# Ionisation integral for the Chynoweth law in a MOSFET pinch-off region

## Model and result

Consider a model silicon n-MOSFET in saturation. Let $x$ run along the channel from the field peak at the drain end, $x=0$, towards the source. The lateral field points in the $+x$ direction and has magnitude $F(x)$. Electrons drift the opposite way, towards the drain.

In a one-dimensional pinch-off region with uniform net charge density $-qN$ and permittivity $\varepsilon$, Gauss's law gives $dF/dx=-qN/\varepsilon$. The field therefore falls linearly from its peak $F_m$ to zero:

$$F(x)=F_m\left(1-\frac{x}{W}\right),\qquad W=\frac{\varepsilon F_m}{qN},\qquad 0\le x\le W .$$

The ionisation coefficient $\alpha$ is the mean number of electron–hole pairs that one electron creates per unit path. It follows the Chynoweth law with constants $a,b>0$,

$$\alpha(F)=a\,e^{-b/F},\qquad \alpha(0)=0 .$$

Define $\beta=b/F_m$, $\alpha_m=\alpha(F_m)=a\,e^{-\beta}$ and the exponential integrals

$$E_n(\beta)=\int_1^\infty \frac{e^{-\beta t}}{t^n}\,dt .$$

The result to be derived is

$$J\equiv\int_0^W\alpha\,dx=aW\,E_2(b/F_m)\;\simeq\; aW\,\frac{F_m}{b}\,e^{-b/F_m},$$

where $\simeq$ means that the ratio of the two sides tends to 1 as $\beta\to\infty$.

## Derivation 1: integrate over position

Use the relative field $u=F/F_m=1-x/W$ as the variable. Then $dx=-W\,du$, and

$$J=aW\int_0^1 e^{-\beta/u}\,du .$$

Now put $t=1/u$, so that $du=-dt/t^2$. The limits $u=0$ and $u=1$ become $t=\infty$ and $t=1$:

$$J=aW\int_1^\infty\frac{e^{-\beta t}}{t^2}\,dt=aW\,E_2(\beta).$$

For the leading term, put $t=1+y/\beta$:

$$E_2(\beta)=\frac{e^{-\beta}}{\beta}\int_0^\infty\frac{e^{-y}}{(1+y/\beta)^2}\,dy .$$

The function $(1+z)^{-2}$ is convex for $z\ge 0$, so it lies above its tangent at $z=0$. Hence

$$1-2z\le(1+z)^{-2}\le 1 .$$

With $z=y/\beta$, $\int_0^\infty e^{-y}dy=1$ and $\int_0^\infty y\,e^{-y}dy=1$, this gives

$$1-\frac{2}{\beta}<\beta e^{\beta}E_2(\beta)<1 .$$

Both bounds tend to 1 as $\beta\to\infty$. This proves $J\simeq aW e^{-\beta}/\beta$, which is the stated form.

## Derivation 2: slice by ionisation strength

Instead of adding up $\alpha$ point by point, measure the length over which $\alpha$ exceeds a level $\eta$, then add up the levels. Writing $\alpha(x)=\int_0^{\alpha(x)}d\eta$ and exchanging the order of integration gives

$$J=\int_0^{\alpha_m}\ell(\eta)\,d\eta ,$$

where $\ell(\eta)$ is the length of the region with $\alpha>\eta$.

The Chynoweth law rises with $F$, so $\alpha>\eta$ means $F>b/\ln(a/\eta)$. Because the field falls linearly from $x=0$, this region has length

$$\ell(\eta)=W\left(1-\frac{\beta}{\ln(a/\eta)}\right).$$

Put $s=\ln(a/\eta)$, so $\eta=a e^{-s}$ and $d\eta=-a e^{-s}ds$. The level $\eta=\alpha_m$ corresponds to $s=\beta$, and $\eta\to0$ to $s\to\infty$:

$$J=aW\int_\beta^\infty\left(1-\frac{\beta}{s}\right)e^{-s}\,ds .$$

Integrate by parts. The boundary term vanishes at both ends, which leaves

$$J=aW\int_\beta^\infty\frac{\beta}{s^2}\,e^{-s}\,ds=aW\,E_2(\beta),$$

where the last step uses $s=\beta t$.

For the leading term, return to the form before integration by parts and set $s=\beta+v$:

$$e^{\beta}E_2(\beta)=\int_0^\infty\frac{v\,e^{-v}}{\beta+v}\,dv .$$

Jensen's inequality bounds this integral from both sides.

- **Lower bound.** The weight $v e^{-v}$ has total 1 and mean $v=2$, and $1/(\beta+v)$ is strictly convex. The integral exceeds $1/(\beta+2)$.
- **Upper bound.** The weight $e^{-v}$ has total 1 and mean $v=1$, and $v/(\beta+v)$ is strictly concave. The integral is less than $1/(\beta+1)$.

Therefore

$$\frac{1}{\beta+2}<e^{\beta}E_2(\beta)<\frac{1}{\beta+1}.$$

Multiplied by $\beta$, both bounds tend to 1 as $\beta\to\infty$, which again gives $J\simeq aW e^{-\beta}/\beta$.

## Width of the avalanche zone and local exponent

Define the avalanche width $w$ as the length that would give the same $J$ if $\alpha$ had its peak value throughout:

$$w=\frac{J}{\alpha_m}=W e^{\beta}E_2(\beta)\simeq\frac{W}{\beta}=W\frac{F_m}{b}.$$

The local power-law exponent follows from $\ln\alpha=\ln a-b/F$:

$$\frac{d\ln\alpha}{d\ln F}=F\,\frac{b}{F^2}=\frac{b}{F}.$$

At the peak this exponent is $\beta$. Replacing the Chynoweth law by its tangent power law $\alpha_m(F/F_m)^\beta$ gives the width

$$W\int_0^1u^\beta\,du=\frac{W}{\beta+1},$$

which is the upper bound found above.

The integral $J$ has its own exponent. At fixed $N$, changing the variable from $x$ to $F$ gives

$$J=\frac{\varepsilon}{qN}\int_0^{F_m}\alpha(F)\,dF,\qquad \frac{d\ln J}{d\ln F_m}=\frac{\alpha_mW}{J}=\frac{W}{w}.$$

By the bounds on $w$, this exponent lies between $\beta+1$ and $\beta+2$. It exceeds the exponent of $\alpha_m$ because $W$ grows with $F_m$ and the avalanche zone takes a larger share of it.

## Comparison: exponential field profile

Now let the pinch-off field be $F=F_m e^{-x/\lambda}$ for all $x\ge0$. With $s=\beta e^{x/\lambda}$ and $dx=\lambda\,ds/s$,

$$J_{\exp}=a\lambda\int_\beta^\infty\frac{e^{-s}}{s}\,ds=a\lambda\,E_1(\beta).$$

Setting $s=\beta+v$ gives $e^\beta E_1(\beta)=\int_0^\infty e^{-v}/(\beta+v)\,dv$. This is less than $1/\beta$ and, by Jensen's inequality, greater than $1/(\beta+1)$. Hence $J_{\exp}\simeq a\lambda e^{-\beta}/\beta$, and the leading avalanche width is $\lambda F_m/b$.

Two ways of matching the profiles at equal $F_m$ give different comparisons.

- **Equal slope at the peak, $\lambda=W$.** The ratio $J_{\exp}/J=E_1/E_2$ exceeds 1, since $1/t>1/t^2$ for $t>1$. It is below $(\beta+2)/\beta$, so it tends to 1 as $\beta\to\infty$.
- **Equal voltage drop, $\lambda=W/2$.** The voltage drops are $F_m\lambda$ and $F_mW/2$. The ratio is $E_1/(2E_2)$, which is below 1 for $\beta>2$ and tends to $1/2$.

The leading term is thus set by the peak field and the slope at the peak, and not by the voltage drop alone.

## Worked example

The model uses assumed Chynoweth constants $a$ = 10⁶ cm⁻¹ and $b$ = 1.2 × 10⁶ V/cm, an assumed net charge density $N$ = 10¹⁷ cm⁻³ and an assumed peak field $F_m$ = 3 × 10⁵ V/cm. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute).

| Quantity | Value in the model |
|---|---|
| Region length $W$ | 194 nm |
| Voltage drop $F_mW/2$ | 2.91 V |
| $\beta=b/F_m$ | 4.00 |
| $J=aW E_2(\beta)$ | 0.0620 |
| Leading term $aWe^{-\beta}/\beta$ | 0.0888 |
| Avalanche width $w$ | 33.9 nm |
| Leading width $WF_m/b$ | 48.5 nm |
| Exponent $d\ln J/d\ln F_m$ at fixed $N$ | 5.73 |
| $J_{\exp}/J$ at equal peak slope | 1.18 |
| $J_{\exp}/J$ at equal voltage drop | 0.591 |

Here the leading term is 1.43 times the full integral. The next table shows how this factor changes with the peak field, with two further assumed values of $F_m$.

| $F_m$ (V/cm) | $\beta$ | $w/W$ | $1/\beta$ | Leading term / full integral |
|---|---|---|---|---|
| 2 × 10⁵ | 6.00 | 0.128 | 0.167 | 1.30 |
| 3 × 10⁵ | 4.00 | 0.175 | 0.250 | 1.43 |
| 4 × 10⁵ | 3.00 | 0.214 | 0.333 | 1.56 |

The leading form overestimates $J$ in every row, as the bound $w/W<1/(\beta+1)$ requires. The bounds also give a quick estimate of $w$ without special functions: it lies between $W/(\beta+2)$ and $W/(\beta+1)$.

The parameter $\beta=b/F_m$ is varied in the plot of $J$ divided by its leading term $aWe^{-\beta}/\beta$, a ratio that depends on $\beta$ alone. The ratio is 0.698 in the worked example and rises slowly towards 1 as $\beta$ grows. It stays between the two bounds and lies closer to the lower one.

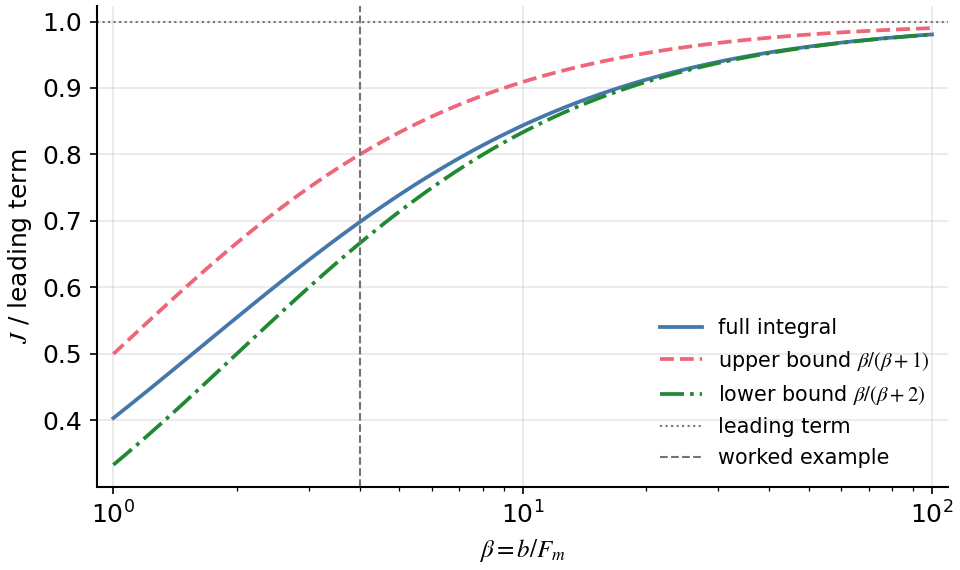

To turn $J$ into a current, suppose that electrons alone ionise, the state is steady and recombination is absent. The electron current magnitude $I_n$ then obeys $-dI_n/dx=\alpha I_n$. An injected current $I_0$ at $x=W$ leaves at $x=0$ as $I_0e^J$, and the generated hole current is $I_0(e^J-1)$. In the model this is 6.40 percent of $I_0$.

## What each route assumes

Both routes assume that $\alpha$ depends on the field at the same point through the Chynoweth law with constant $a$ and $b$, and that the field falls linearly to zero at $x=W$. The form $aWE_2(\beta)$ then holds for every $\beta>0$; the leading form is its limit for $\beta\to\infty$.

**Derivation 1** uses the field as the integration variable. This requires a differentiable, invertible $F(x)$, and the constant slope lets $W$ leave the integral as a factor. It does not require $\alpha$ to rise with $F$.

**Derivation 2** uses $\alpha\ge0$ to exchange the order of integration. It also uses the rise of $\alpha$ with $F$ and the fall of $F$ with $x$, so that each level $\eta$ marks off one interval starting at the peak. It needs the length of that interval, and not the derivative of the field profile.